# Miscorrection of triple errors in odd-weight-column SEC-DED codes

A single-error-correcting, double-error-detecting (SEC-DED) decoder that receives a word with three wrong bits either flags the word as uncorrectable or takes it for a single error and inverts a fourth bit. The second outcome is called miscorrection. This section derives the fraction of triple errors that are miscorrected, expresses it through the columns of the parity-check matrix, bounds it, and evaluates it for a code that protects a wide memory word.

## Premises and conventions

Words, columns and syndromes are binary vectors, added component by component modulo 2, so that $\mathbf v+\mathbf v=\mathbf 0$ for every vector. Counts, probabilities and sums of signs are ordinary numbers. The weight of a vector is its number of ones. An error pattern is identified with the set of positions at which it has ones.

**P1. The code.** The parity-check matrix $H$ has $r\ge 3$ rows and $n>r$ columns $\mathbf h_1,\dots,\mathbf h_n$. The columns are distinct, and each has odd weight. The $r$ unit vectors are among them and mark the positions of the check bits. The other $k=n-r$ positions hold data bits. The codewords are the vectors $\mathbf c$ of length $n$ with $H\mathbf c=\mathbf 0$, and $A_w$ is the number of codewords of weight $w$.

**P2. The decoder.** A codeword $\mathbf c$ is stored, and $\mathbf y=\mathbf c+\mathbf e$ is read, where $\mathbf e$ is the error pattern. The decoder forms the syndrome

$$
\mathbf s=H\mathbf y=H\mathbf e=\sum_{j\in\mathbf e}\mathbf h_j . \tag{1}
$$

If $\mathbf s=\mathbf 0$, it delivers $\mathbf y$ unchanged. If $\mathbf s$ equals a column $\mathbf h_l$, it inverts bit $l$ and delivers the result. For every other syndrome, of even or odd weight, it raises the flag for an uncorrectable error. Encoding and decoding are themselves free of faults. A failure is called silent if the delivered word differs from $\mathbf c$ and the flag is not raised.

**P3. The errors.** A random triple error is a pattern of weight 3 drawn with equal probability from all $\binom n3$ such patterns, with data and check positions treated alike. The miscorrection fraction $f$ is the probability that the decoder responds to it by inverting a bit.

By Eq. (1) the syndrome does not depend on the stored codeword, so $f$ does not depend on the data.

Inverting the first component pairs each vector of odd weight with one of even weight. Half of the $2^r$ vectors of length $r$ therefore have odd weight, and P1 requires

$$
n\le N,\qquad N=2^{r-1}. \tag{2}
$$

A code with $n=N$ has full length. A code with $n<N$ is shortened: it results from a full-length code when $N-n$ data bits are fixed at zero and their columns are deleted.

## Single and double errors

The weight of a sum of two vectors is the sum of their weights minus twice the number of positions at which both have a one. Parities of weights therefore add modulo 2. Since every column is odd, Eq. (1) gives the **parity rule**: the weight of the syndrome has the same parity as the weight of the error.

A codeword has zero syndrome, so by the parity rule its weight is even, and $A_1=A_3=0$. A codeword of weight 2 would require $\mathbf h_i+\mathbf h_j=\mathbf 0$ with $i\ne j$, which distinct columns exclude. Hence $A_2=0$. The difference of two codewords is a codeword, so the minimum distance is at least 4, and it equals 4 when $A_4>0$.

A single error at position $j$ has the syndrome $\mathbf h_j$. This matches column $j$ and no other, so the error is corrected. A double error has the syndrome $\mathbf h_i+\mathbf h_j$, which is nonzero and of even weight. It matches no column, so the error is flagged. P1 and P2 thus define a SEC-DED scheme.

## Counting the miscorrected triples

Let the error occupy three distinct positions $i,j,m$. Its syndrome

$$
\mathbf s=\mathbf h_i+\mathbf h_j+\mathbf h_m
$$

has odd weight and so is not zero. The decoder either finds a column equal to $\mathbf s$ or raises the flag. The first case is counted in four steps.

**Step 1: a matching column lies outside the triple.** If $\mathbf s=\mathbf h_i$, adding $\mathbf h_i$ to both sides gives $\mathbf h_j+\mathbf h_m=\mathbf 0$, contrary to P1. The same holds for $j$ and $m$. The decoder therefore cannot repair one of the three wrong bits. If it inverts a bit, it inverts one that was correct.

**Step 2: each miscorrected triple lies in one codeword of weight 4.** If $\mathbf s=\mathbf h_l$, then

$$
\mathbf h_i+\mathbf h_j+\mathbf h_m+\mathbf h_l=\mathbf 0 , \tag{3}
$$

and by Step 1 the four positions are distinct. They form a codeword of weight 4. A second such codeword containing the same triple would have a fourth position $l'\ne l$ with $\mathbf h_{l'}=\mathbf s=\mathbf h_l$, which P1 excludes.

**Step 3: each codeword of weight 4 contains four miscorrected triples.** Its columns obey Eq. (3), so the sum of any three of them equals the remaining one. Each of the four ways of omitting a position gives a triple whose syndrome is the column of the omitted position.

**Step 4: count in two ways.** Consider all pairs that consist of a codeword of weight 4 and a triple contained in it. By Step 3 there are $4A_4$ such pairs, and the triple in each is miscorrected. By Step 2 every miscorrected triple occurs in one pair and no more. The number of miscorrected triples is therefore $4A_4$, and P3 gives

$$
\boxed{\,f=\frac{4A_4}{\binom n3}=\frac{24A_4}{n(n-1)(n-2)}\,} \tag{4}
$$

The remaining $\binom n3-4A_4$ triples are flagged.

After a miscorrection the delivered word is $\mathbf c+\mathbf c_4$, where $\mathbf c_4$ is the codeword of weight 4 in Eq. (3). It is a valid codeword with four wrong bits, and a second syndrome check returns zero. At least one of the four is a data bit, because a sum of distinct unit vectors cannot vanish. Every miscorrection is thus a silent failure that corrupts the data.

No other decoding rule can avoid these failures while correcting all single errors. The word that is read in a miscorrection also arises from a single error on the codeword $\mathbf c+\mathbf c_4$. A decoder that acts on the read word alone and corrects every single error must return $\mathbf c+\mathbf c_4$.

## The full-length code

At $n=N$ every vector of odd weight is a column. The syndrome of every triple is odd, so it matches a column, and

$$
f=1,\qquad A_4=\frac14\binom N3=\frac{N(N-1)(N-2)}{24}\qquad (n=N=2^{r-1}). \tag{5}
$$

The value of $A_4$ follows from Eq. (4). The full-length code flags no triple error.

Conversely, suppose that a code obeying P1 has $f=1$. Then the sum of any three distinct columns is a column. The same is true when an index is repeated, since two equal columns cancel. Form the set $D$ of the $n$ vectors $\mathbf h_j+\mathbf h_1$. The identity

$$
(\mathbf h_i+\mathbf h_1)+(\mathbf h_j+\mathbf h_1)=(\mathbf h_i+\mathbf h_j+\mathbf h_1)+\mathbf h_1
$$

shows that $D$ is closed under addition, so it is a subspace. Its members have even weight, so $\mathbf h_1$ lies outside it. Together $D$ and $\mathbf h_1$ span all the columns, and the columns span a space of dimension $r$ because they include the unit vectors. Hence $D$ has dimension $r-1$, and $n=2^{r-1}$. Every shortened code therefore has $f<1$.

## Obtaining the number of weight-4 codewords from the matrix

Equation (4) reduces the problem to finding $A_4$, which can be done with a sum over $2^r$ terms. For each binary vector $\mathbf u$ of length $r$ define

$$
S(\mathbf u)=\sum_{j=1}^{n}(-1)^{\mathbf u\cdot\mathbf h_j}, \tag{6}
$$

where the scalar product is taken modulo 2. The $n$ bits $\mathbf u\cdot\mathbf h_j$ form the sum of the rows of $H$ selected by $\mathbf u$. Thus $S(\mathbf u)$ equals $n$ minus twice the weight of that sum of rows.

For any vector $\mathbf v$ of length $r$, the sum of $(-1)^{\mathbf u\cdot\mathbf v}$ over all $\mathbf u$ factorizes into one factor per component:

$$
\sum_{\mathbf u}(-1)^{\mathbf u\cdot\mathbf v}=\prod_{i=1}^{r}\left[1+(-1)^{v_i}\right]=
\begin{cases}2N,&\mathbf v=\mathbf 0,\\ 0,&\mathbf v\ne\mathbf 0.\end{cases} \tag{7}
$$

Raise Eq. (6) to a positive integer power $q$, expand the product, and sum over $\mathbf u$. Each ordered list of $q$ indices gives a sum of the form (7), with $\mathbf v$ equal to the sum of its columns. Therefore

$$
\sum_{\mathbf u}S(\mathbf u)^q=2N\,M_q , \tag{8}
$$

where $M_q$ is the number of ordered lists of $q$ indices, repetitions allowed, whose columns add to zero.

For $q=2$ the two indices must be equal, so $M_2=n$. For $q=4$, a list with four distinct indices is one of the $4!=24$ orderings of a codeword of weight 4. If two indices coincide, their columns cancel, and the other two indices must coincide as well. Then either all four are equal, which gives $n$ lists, or two different indices occur twice each. The four places can be paired in 3 ways, and the two pairs can be given different indices in $n(n-1)$ ways. Adding the cases,

$$
M_4=24A_4+3n(n-1)+n=24A_4+n(3n-2). \tag{9}
$$

The odd column weights halve the sum in Eq. (8). Let $\mathbf 1$ be the vector of $r$ ones. Since $\mathbf 1\cdot\mathbf h_j=1$ for every column,

$$
S(\mathbf u+\mathbf 1)=-S(\mathbf u),\qquad S(\mathbf 0)=n,\qquad S(\mathbf 1)=-n .
$$

The $2N$ vectors $\mathbf u$ fall into $N$ complementary pairs whose two members contribute equally to an even power. Let $U$ contain one member of each pair other than $\{\mathbf 0,\mathbf 1\}$, so that $U$ has $N-1$ members. For $q=2$, Eq. (8) becomes $n^2+\sum_U S^2=Nn$, or

$$
\sum_{\mathbf u\in U}S(\mathbf u)^2=n(N-n). \tag{10}
$$

For $q=4$ it becomes $n^4+\sum_U S^4=NM_4$, and Eq. (9) gives

$$
A_4=\frac1{24}\left[\frac{n^4+Q}{N}-n(3n-2)\right],\qquad Q=\sum_{\mathbf u\in U}S(\mathbf u)^4 . \tag{11}
$$

At full length Eq. (10) forces $S=0$ throughout $U$. Then $Q=0$ and $24A_4=N^3-3N^2+2N=N(N-1)(N-2)$, in agreement with Eq. (5).

## How far the choice of columns can change the fraction

### A lower bound

By Eq. (10) the mean of $S^2$ over $U$ is fixed by $n$ and $r$, whichever columns are chosen. Denote this mean by $\mu$ and the sum of squared deviations from it by $V$:

$$
\mu=\frac{n(N-n)}{N-1},\qquad V=\sum_{\mathbf u\in U}\left[S(\mathbf u)^2-\mu\right]^2 . \tag{12}
$$

Expanding the square gives $Q=(N-1)\mu^2+V$. The part of Eq. (11) that does not involve $V$ simplifies through

$$
\frac{n^4+(N-1)\mu^2}{N}=\frac{n^2\left(n^2-2n+N\right)}{N-1}=n^2+\frac{n^2(n-1)^2}{N-1}.
$$

Since $n^2-n(3n-2)=-2n(n-1)$, it follows that

$$
24A_4=n(n-1)\left[\frac{n(n-1)}{N-1}-2\right]+\frac VN .
$$

Substitution into Eq. (4) gives

$$
f=f_0+\frac{V}{N\,n(n-1)(n-2)},\qquad f_0=\frac1{n-2}\left[\frac{n(n-1)}{N-1}-2\right]. \tag{13}
$$

As $V$ is a sum of squares, every code obeying P1 has $f\ge f_0$. The choice of columns enters through $V$ alone, so at fixed $n$ and $r$ a smaller spread of the values $S^2$ means fewer miscorrections. If $n(n-1)>2(N-1)$, then $f_0>0$: some triples are miscorrected for every choice of columns, and the minimum distance is 4. At $n=N$ the bound is $f_0=1$.

### The mean over all choices of columns

Draw an ordered list of $n$ distinct odd-weight vectors, with all such lists equally probable. Steps 1 to 4 did not use the unit columns, so Eq. (4) holds for each list. Fix three positions and the vectors placed there. By the parity rule and Step 1, their sum is one of the other $N-3$ odd vectors. The remaining $n-3$ columns are a uniformly drawn selection from those $N-3$, so they contain the sum with probability $(n-3)/(N-3)$. This probability is the same for every triple of positions, and the mean fraction is

$$
\bar f=\frac{n-3}{N-3}. \tag{14}
$$

At least one list has $f\le\bar f$, since not all values can exceed their mean.

For $n>N/2$ such a list can be brought to the form of P1. A proper subspace has at most $N$ members, of which at most $N/2$ are odd, so the list contains $r$ independent columns. Collect them in a square matrix $B$. The matrix $B^{-1}H$ has the same codewords as $H$, has distinct columns, and contains the unit vectors. Its column $j$ records which columns of $B$ add up to $\mathbf h_j$, and by the parity rule their number is odd. For $n>N/2$ the smallest fraction attainable under P1 therefore lies between $f_0$ and $\bar f$.

### A bound for sparse matrices

Let row $i$ of $H$ have weight $\rho_i$, and let $W=\sum_i\rho_i$ be the total number of ones. Forming each syndrome bit separately as the sum of $\rho_i$ read bits takes $W-r$ two-input exclusive-OR gates in all, so a smaller $W$ means fewer gates in such a circuit.

The vector $\mathbf u$ with a single one in position $i$ selects row $i$ and gives $S_i=n-2\rho_i$. The mean of these $r$ values is $\bar S=n-2W/r$. For $r\ge3$ the $r$ vectors belong to different complementary pairs, none of which is $\{\mathbf 0,\mathbf 1\}$, so each contributes its own term to $V$. Dropping the other terms and applying the Cauchy–Schwarz inequality gives

$$
V\ge\sum_{i=1}^{r}\left(S_i^2-\mu\right)^2\ge r\left(\frac1r\sum_{i=1}^{r}S_i^2-\mu\right)^2 .
$$

The same inequality gives $r^{-1}\sum_i S_i^2\ge\bar S^2$. If $\bar S^2\ge\mu$, the last bracket is therefore at least $\bar S^2-\mu\ge0$, and Eq. (13) yields

$$
f\ge f_W=f_0+\frac{r\left(\bar S^2-\mu\right)^2}{N\,n(n-1)(n-2)}\qquad\left(\bar S^2\ge\mu\right). \tag{15}
$$

In the range $\bar S>\sqrt\mu$, lowering the number of ones raises this bound.

## Probability of a silent failure per word

Now let each of the $n$ bits be wrong at the time of reading with probability $p$, independently of the others. A given pattern of weight $w$ then has probability $p^w(1-p)^{n-w}$. All triples are equally probable, so P3 holds for those words that contain three errors. The probability that a word suffers a miscorrected triple error is

$$
P_3=f\binom n3p^3(1-p)^{n-3}=4A_4\,p^3(1-p)^{n-3}. \tag{16}
$$

Errors of weight below 3 cause no silent failure. An error of weight 4 has an even syndrome, so it is flagged unless it is one of the $A_4$ codewords of that weight, in which case it passes unnoticed. A word with five or more errors contains some set of five wrong bits. Each such set is wrong with probability $p^5$, so the union bound limits the probability of five or more errors to $\binom n5p^5$. The total probability $P_{\rm sil}$ of a silent failure thus obeys

$$
0\le P_{\rm sil}-P_3\le A_4\,p^4(1-p)^{n-4}+\binom n5p^5 . \tag{17}
$$

## Illustration: a (137,128) code for a wide memory bus

### The matrix

Take a bus with 128 data bits. Equation (2) requires $k+r\le2^{r-1}$, which fails for $r\le8$ and holds for $r=9$. With 9 check bits the length $n$ is 137, shortened from a full length $N$ of 256.

The number of ones is smallest when the data columns are taken in order of increasing weight. This uses all 84 columns of weight 3 and 44 of the 126 columns of weight 5, for a total $W$ of 481 ones.

For the model code we assume the following choice of the weight-5 columns. Divide the nine rows into the blocks 1–3, 4–6 and 7–9. Take every column that has ones in a complete block and in two of the other six rows. No column of weight 5 contains two complete blocks, so there are $3\binom62$, or 45, such columns. Delete the column $\mathbf d$ whose ones are in rows 1 to 5.

Before the deletion, each row has a one in one unit column, in $\binom82$ columns of weight 3, and in $\binom62+2\cdot5$ columns of weight 5. After it, rows 1 to 5 have weight 53 and rows 6 to 9 have weight 54.

Both outcomes of a triple error occur in this code. Errors in check bits 1, 2 and 3 produce the syndrome with ones in rows 1 to 3, which is a data column, so the decoder inverts that data bit. Errors in that data bit and in check bits 4 and 5 produce the syndrome $\mathbf d$, which is not a column, so the decoder raises the flag.

### The sign sums

Put $\sigma_i=(-1)^{u_i}$. A column contributes to Eq. (6) the product of the $\sigma_i$ over the rows in which it has ones. Summing over all columns of weight $w$ on a set of $t$ rows gives the elementary symmetric polynomial $E_w$ of those $t$ signs. Let $\xi$ be the sum of these signs. Because $\sigma_i^2=1$, their second and third power sums are $t$ and $\xi$, and Newton's identities give

$$
E_1=\xi,\qquad E_2=\frac{\xi^2-t}{2},\qquad E_3=\frac{\xi^3-(3t-2)\xi}{6}.
$$

Let $\mathbf u$ have weights $w_1,w_2,w_3$ in the three blocks. The signs in block $b$ have the sum $x_b=3-2w_b$ and the product $(-1)^{w_b}$. Write $x=x_1+x_2+x_3$. The columns of weights 1 and 3 contribute $E_1+E_3$ with $t=9$ and $\xi=x$. The weight-5 columns that contain block $b$ contribute $(-1)^{w_b}E_2$ with $t=6$ and $\xi=x-x_b$. Before the deletion the sum is therefore

$$
S_0=\frac{x^3-19x}{6}+\sum_{b=1}^{3}(-1)^{w_b}\,\frac{(x-x_b)^2-6}{2}, \tag{18}
$$

which is unchanged by a permutation of the block weights. After the deletion,

$$
S=S_0-\chi,\qquad \chi=(-1)^{\mathbf u\cdot\mathbf d}.
$$

For given ordered block weights, the number $\nu$ of vectors $\mathbf u$ and the sum $\Delta$ of their values of $\chi$ are

$$
\nu=\binom3{w_1}\binom3{w_2}\binom3{w_3},\qquad
\Delta=(-1)^{w_1}\binom3{w_1}\,\kappa_{w_2}\binom3{w_3}.
$$

Here $\mathbf d$ covers all of the first block, two rows of the second and none of the third. The factor $\kappa_w$ for the second block is thus the coefficient of $z^w$ in $(1-z)^2(1+z)$, namely $1,-1,-1,1$ for $w=0,1,2,3$.

Group the ordered block weights into classes that differ by a permutation, and add $\nu$ and $\Delta$ over the distinct orderings in each class. With these totals, $\nu_+=(\nu+\Delta)/2$ vectors of a class have $S=S_0-1$, and $\nu_-=(\nu-\Delta)/2$ have $S=S_0+1$. Complementary vectors have weights that add to 9, so $U$ can be taken as the vectors of weights 1 to 4. They form nine classes.

| Block weights | $S_0$ | $\nu$ | $\nu_+$ | $\nu_-$ |
|---|---|---|---|---|
| 1, 0, 0 | 30 | 9 | 4 | 5 |
| 2, 0, 0 | 18 | 9 | 7 | 2 |
| 1, 1, 0 | -6 | 27 | 9 | 18 |
| 3, 0, 0 | -26 | 3 | 2 | 1 |
| 2, 1, 0 | -2 | 54 | 24 | 30 |
| 1, 1, 1 | -2 | 27 | 18 | 9 |
| 3, 1, 0 | -6 | 18 | 6 | 12 |
| 2, 2, 0 | -6 | 27 | 15 | 12 |
| 2, 1, 1 | 2 | 81 | 45 | 36 |

The classes contain 255 vectors, which is $N-1$. Their values of $S^2$ add to 16303, which is $n(N-n)$, as Eq. (10) requires.

### Results

The sum over the classes

$$
Q=\sum\left[\nu_+(S_0-1)^4+\nu_-(S_0+1)^4\right]
$$

equals 9.85 × 10⁶, and Eq. (11) gives 56605 codewords of weight 4. Of the 419220 triple errors, 226420 are miscorrected and 192800 are flagged. By Eq. (4) the miscorrection fraction of the model code is

$$
f=0.5401,
$$

against $f=1$ for the full-length code with the same nine check bits.

For these values of $n$ and $r$, the lower bound $f_0$ of Eq. (13) is 0.5264 and the mean $\bar f$ of Eq. (14) is 0.5296. Every odd-weight-column code of this size therefore miscorrects more than half of all triple errors.

The plot below shows $f_0$ and $\bar f$ against the length $n$ for a fixed number of 9 check bits, with the model code marked at $n=137$. Both rise almost linearly and meet at $f=1$ at the full length of 256 bits. For $n>N/2$ the smallest attainable fraction lies in the narrow gap between the two curves, so even the best choice of columns miscorrects a fraction close to $n/N$ of the triple errors.

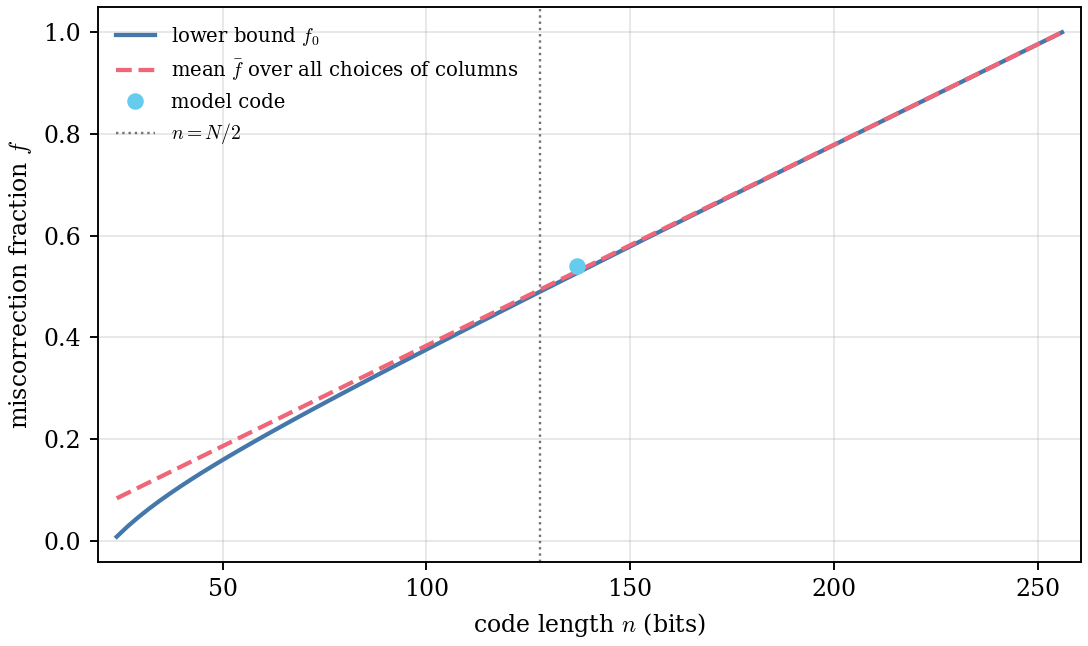

At the smallest number of ones, $\bar S$ is 30.1 and $\mu$ is 63.9, so $\bar S^2>\mu$ and Eq. (15) applies. It gives a bound $f_W$ of 0.5363. No other choice of the weight-5 columns can lower the fraction of the model code by more than the difference $f-f_W$, which is 0.0038. Since $f_W>\bar f$ and $n>N/2$, there is a code obeying P1 that has more ones and miscorrects fewer triples than every matrix with the smallest number of ones.

Finally, assume independent bit errors with a probability $p$ of 10⁻⁶ per bit at the time of reading. Equation (16) gives a probability of 2.26 × 10⁻¹³ per word for a miscorrected triple error. By Eq. (17), errors of all higher weights add at most a fraction 2.5 × 10⁻⁷ of this value to the probability of a silent failure of the model code.